\section{Quadrupole density in a nonuniform process gas}

\subsection*{Problem}

CO$_2$ process gas at the uniform pressure $p=100$ Torr has a temperature that varies linearly from $T_0=600$ K at $x=0$ to $T_L=300$ K at $x=L=1$ cm. Both planes lie inside the gas, which is ideal, contains no free charge and has $D_x=0$. The model molecule is rigid, linear and unpolarisable, with charges $-q,\,+2q,\,-q$ at $-a,\,0,\,+a$ on its axis. Its parameters are assumed: $q=0.3\,e$ and $a=0.12$ nm. The orientations are isotropic. Find the quadrupole term of $D_x$ and the field $E_x$ at $x=L/2$, and the potential difference $\phi(L)-\phi(0)$.

\subsection*{Solution}

\paragraph{Averaging.} Let $f$ be a smooth kernel with unit integral. Neutral molecule $n$ has its origin at $\mathbf R_n$ and charges $q_\alpha$ at $\mathbf R_n+\mathbf r_\alpha$. Expanding $f(\mathbf x-\mathbf R_n-\mathbf r_\alpha)$ to second order in $\mathbf r_\alpha$ and summing gives, with repeated indices summed,
\begin{equation}
\langle\rho\rangle=\rho_{\rm free}-\partial_iP_i+\tfrac12\,\partial_i\partial_jQ_{ij},
\label{eq:rho}
\end{equation}
\begin{equation}
P_i=\sum_{n,\alpha}q_\alpha r_{\alpha i}\,f(\mathbf x-\mathbf R_n),\qquad
Q_{ij}=\sum_{n,\alpha}q_\alpha r_{\alpha i}r_{\alpha j}\,f(\mathbf x-\mathbf R_n).
\end{equation}
Here $Q_{ij}$ keeps its trace. Since $\varepsilon_0\partial_iE_i=\langle\rho\rangle$ for the averaged field, the vector
\begin{equation}
D_i=\varepsilon_0E_i+P_i-\tfrac12\,\partial_jQ_{ij}
\label{eq:D}
\end{equation}
satisfies $\partial_iD_i=\rho_{\rm free}$.

\paragraph{Choice of origin.} Move each origin by $\mathbf s_n$, and let $S_{ij}$ be the density of $s_ip_j$, where $\mathbf p$ is the molecular dipole. Then $P_i$ changes by $-\partial_jS_{ji}$ and $Q_{ij}$ by $-S_{ij}-S_{ji}$, so to first order in derivatives
\begin{equation}
\delta D_i=\tfrac12\,\partial_j(S_{ij}-S_{ji}),\qquad \partial_i\,\delta D_i=0 .
\end{equation}
The divergence of $\mathbf D$ is therefore invariant. For the present molecule $\mathbf p=0$, so $\mathbf D$ itself is invariant to this order.

\paragraph{Gas.} A molecule with axis $\hat{\mathbf n}$ has the second moment $-2qa^2\hat n_i\hat n_j$. With the isotropic average $\overline{\hat n_i\hat n_j}=\delta_{ij}/3$ and number density $N$,
\begin{equation}
P_i=0,\qquad Q_{ij}=-\tfrac23\,qa^2N\,\delta_{ij}.
\end{equation}
Equation~\eqref{eq:D} with $D_x=0$ then gives
\begin{equation}
E_x=-\frac{qa^2}{3\varepsilon_0}\frac{dN}{dx},\qquad
\phi(L)-\phi(0)=\frac{qa^2}{3\varepsilon_0}\,[N(L)-N(0)].
\label{eq:result}
\end{equation}

\paragraph{Numbers.} The ideal-gas law $N=p/(k_{\rm B}T)$ gives $N(0)=1.61 \times 10^{24}\ \mathrm{m^{-3}}$ and $N(L)=3.22 \times 10^{24}\ \mathrm{m^{-3}}$. At the midplane $T=450$ K, and
\begin{equation}
\frac{dN}{dx}=-\frac{p}{k_{\rm B}T^2}\,\frac{T_L-T_0}{L}=1.43 \times 10^{26}\ \mathrm{m^{-4}}.
\end{equation}
With $qa^2=6.92 \times 10^{-40}\ \mathrm{C\,m^2}$, the quadrupole term and the field there are
\begin{equation}
-\tfrac12\,\partial_xQ_{xx}=\tfrac13\,qa^2\frac{dN}{dx}=3.30 \times 10^{-14}\ \mathrm{C\,m^{-2}},\qquad
E_x=-3.73\ \mathrm{mV\,m^{-1}}.
\end{equation}
The potential difference from Eq.~\eqref{eq:result} is
\begin{equation}
\phi(L)-\phi(0)=41.9\ \mathrm{\mu V}.
\end{equation}
The cold, dense side of the model gas is at the higher potential. The difference depends on the end densities and not on the profile between them.

Position $x$ runs from the hot plane to the cold plane in the plot of $E_x$, with $p=100$ Torr, $T_0=600$ K, $T_L=300$ K, $L=1$ cm, $q=0.3\,e$ and $a=0.12$ nm held fixed. Although the temperature gradient is uniform, the field is not: its magnitude grows as $1/T^2$ and is 4 times as large at the cold plane as at the hot one. The horizontal line marks the mean field, −4.19 $\mathrm{mV\,m^{-1}}$, which is slightly stronger than the field at the midplane.

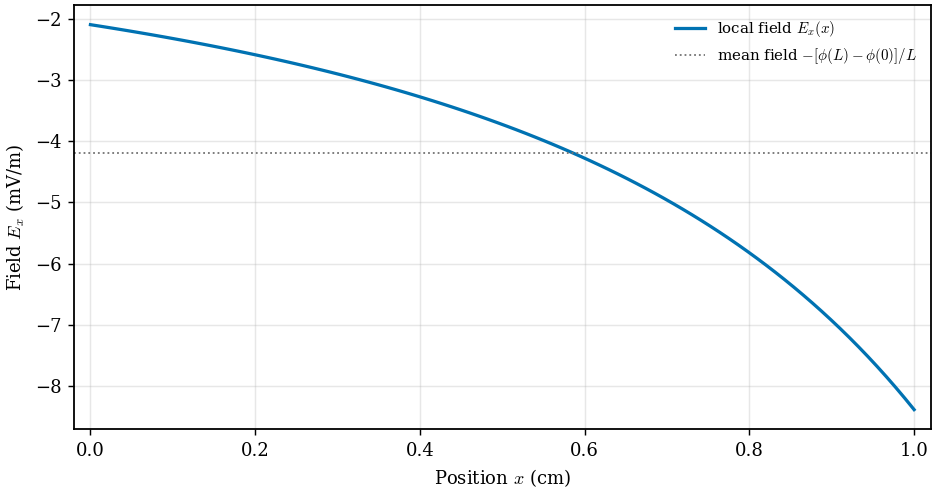

